Dear colleague,

The smallest model of your gallium source is one chlorine atom with two states: bound to hydrogen as HCl, or bound to gallium as GaCl. In a cell of fixed volume, these two states give the conversion of HCl in closed form, both with a hydrogen reservoir and, for a macroscopic amount of chlorine, with no hydrogen at the start.

**Premises and conventions**

The reaction is

$$\mathrm{Ga(l)+HCl \rightleftharpoons GaCl+\tfrac12 H_2}.$$

The gases are ideal, the liquid is pure gallium with unit activity, HCl and GaCl are the sole chlorine carriers, and equilibrium is reached. Every pressure symbol means a pressure divided by the standard pressure of 1 bar, so the equilibrium constant is a pure number:

$$K=e^{-\Delta G^\circ/RT}=\frac{P_{\rm GaCl}\sqrt{P_{\rm H_2}}}{P_{\rm HCl}} .$$

The HCl input is $p_0$. The conversion $x$ is the fraction of chlorine present as GaCl, and I call $1-x$ the slip.

For numbers, take a source at 600 °C, a total pressure $P$ of 1 bar and an input $p_0$ of 0.01 bar. I assume $\Delta G^\circ$ = −40 kJ/mol at this temperature, which gives $K$ = 247.1. The conversions below are therefore those of the model.

**One chlorine atom, two states**

Put the gas in a cell of fixed volume over the liquid, and let a reservoir hold the hydrogen pressure at $h$. Forming GaCl takes a gallium atom from the liquid. Forming HCl takes a hydrogen atom from the reservoir, at half the chemical potential of H₂. With molar standard chemical potentials $\mu^\circ$, the statistical weights of the two states are, up to a common factor,

$$w_{\rm GaCl}=e^{(-\mu^\circ_{\rm GaCl}+\mu^\circ_{\rm Ga})/RT},\qquad
w_{\rm HCl}=e^{(-\mu^\circ_{\rm HCl}+\frac12\mu^\circ_{\rm H_2})/RT}\sqrt h .$$

Since $\Delta G^\circ=\mu^\circ_{\rm GaCl}+\tfrac12\mu^\circ_{\rm H_2}-\mu^\circ_{\rm HCl}-\mu^\circ_{\rm Ga}$, their ratio is $w_{\rm GaCl}/w_{\rm HCl}=K/\sqrt h$. The probability of the GaCl state is the conversion:

$$\boxed{x=\frac{K}{K+\sqrt h}},\qquad 1-x=\frac{\sqrt h}{K+\sqrt h}.$$

The atoms of an ideal gas mixture occupy these states independently, so the same fraction holds for any amount of chlorine. The input $p_0$ has dropped out because the reservoir fixes $h$.

With $h=P-p_0$, which is 0.990 bar, the conversion is 0.99599 and the slip is 0.401 %.

**The same two states without a hydrogen reservoir**

Now close the cell, fill it with HCl and an inert gas, and take a macroscopic amount of chlorine. Each converted HCl releases half an H₂, so the hydrogen pressure is $xp_0/2$. At fixed gas volume and temperature, the Helmholtz energy per mole of chlorine, divided by $RT$, is up to a constant

$$f(x)=x[\ln(xp_0)-1]+(1-x)[\ln((1-x)p_0)-1]+\frac x2\left[\ln\frac{xp_0}{2}-1\right]-x\ln K .$$

Its first two derivatives are

$$f'(x)=\ln\frac{x\sqrt{xp_0/2}}{K(1-x)},\qquad f''(x)=\frac{3}{2x}+\frac1{1-x}>0 .$$

The slope runs from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$, so there is one minimum between them. Setting $f'=0$ and squaring gives

$$\boxed{\frac{p_0}{2}\,x^3=K^2(1-x)^2}.$$

This cubic has a compact solution. With $y=1/x$ it becomes $y(y-1)^2=(p_0/2)/K^2$. Insert $y=\tfrac23(1+\cos\varphi)$:

$$y(y-1)^2=\tfrac14\left(\tfrac23\right)^3(1+\cos\varphi)(2\cos\varphi-1)^2=\tfrac14\left(\tfrac23\right)^3(1+\cos3\varphi).$$

Hence, as long as the argument of the arccosine below is at most 1,

$$x=\frac{3}{4\cos^2(\varphi/2)},\qquad \varphi=\frac13\arccos\!\left[\left(\tfrac32\right)^3\frac{2p_0}{K^2}-1\right].$$

Here $0\le\varphi<\pi/3$, so $y>1$ and $x$ is the physical root. For larger $p_0$, replace cos by cosh and arccos by arcosh.

Our numbers satisfy the condition for the cosine form. They give $\varphi$ = 1.0467 rad, a conversion of 0.99971 and a slip of 0.0286 %. The slip in the hydrogen cell is larger by a factor of 14.0. The cause is the hydrogen pressure: 0.990 bar there, against 0.00500 bar produced by the reaction here.

**Comparison with the general statement**

Your source is a stream at constant total pressure $P$, not a cell of fixed volume. Let the inlet contain hydrogen at $h_0$, HCl at $p_0$ and inert gas for the rest. The reaction increases the number of gas molecules by the factor

$$s=1+\frac{xp_0}{2P}.$$

Every outlet partial pressure is divided by $s$. This factor cancels in $P_{\rm GaCl}/P_{\rm HCl}=x/(1-x)$, but remains in the hydrogen pressure:

$$x=\frac{K}{K+\sqrt{P_{\rm H_2}}},\qquad P_{\rm H_2}=\frac{h_0+xp_0/2}{s}.$$

The two general results are limits of this pair.

- **Excess hydrogen.** Subtracting the inlet value gives
$$P_{\rm H_2}-h_0=\frac{xp_0}{2s}\left(1-\frac{h_0}{P}\right).$$
This lies between 0 and $p_0/2$. For $p_0/h_0\to0$ the outlet hydrogen pressure therefore tends to $h_0$, and the stream obeys the reservoir formula with $h=h_0$. If the carrier is pure hydrogen, $1-h_0/P=p_0/P$, and the difference is of second order in $p_0$.

- **Hydrogen-free inlet.** With $h_0=0$, the stream obeys
$$\frac{p_0}{2}x^3=K^2(1-x)^2\left(1+\frac{xp_0}{2P}\right).$$
For $p_0/P\to0$ the last bracket tends to 1, which leaves the cubic of the closed cell.

Solving the stream equations numerically, without taking either limit, gives this comparison:

| Carrier | Slip in the two-state cell (%) | Slip in the stream (%) |
|---|---:|---:|
| Hydrogen | 0.40104 | 0.40105 |
| Inert, no hydrogen at the inlet | 0.028603 | 0.028532 |

The inert-carrier values differ by 0.25 % of the slip, and the hydrogen values by less.

**A test you can make**

Change $p_0$ at fixed temperature. With $h$ held fixed, the model slip in hydrogen stays the same. In the initially hydrogen-free cell it must rise with $p_0$, because $x^3/(1-x)^2=K^2/(p_0/2)$ and the left side increases with $x$. Raising $p_0$ fourfold, from 0.01 to 0.0400 bar, multiplies the slip there by 1.999. This is close to the doubling that follows from $1-x\simeq\sqrt{p_0/2}/K$ when $x$ is near 1. The response of the slip to $p_0$ thus distinguishes hydrogen set by the carrier from hydrogen made by the reaction.

The slip in the initially hydrogen-free cell climbs with $p_0$ along a nearly straight line on logarithmic axes, while the slip at fixed hydrogen pressure stays level above it. Both curves are for the two-state cell at 600 °C with $K$ = 247.1, and the reservoir is held at $h$ = 0.990 bar.

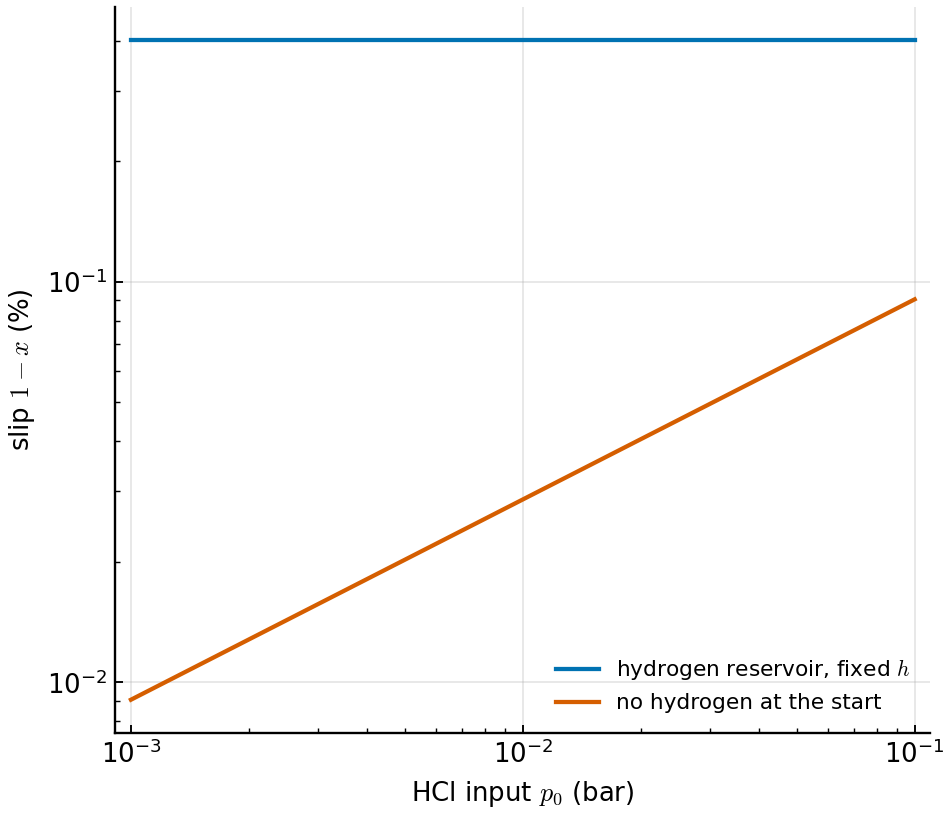

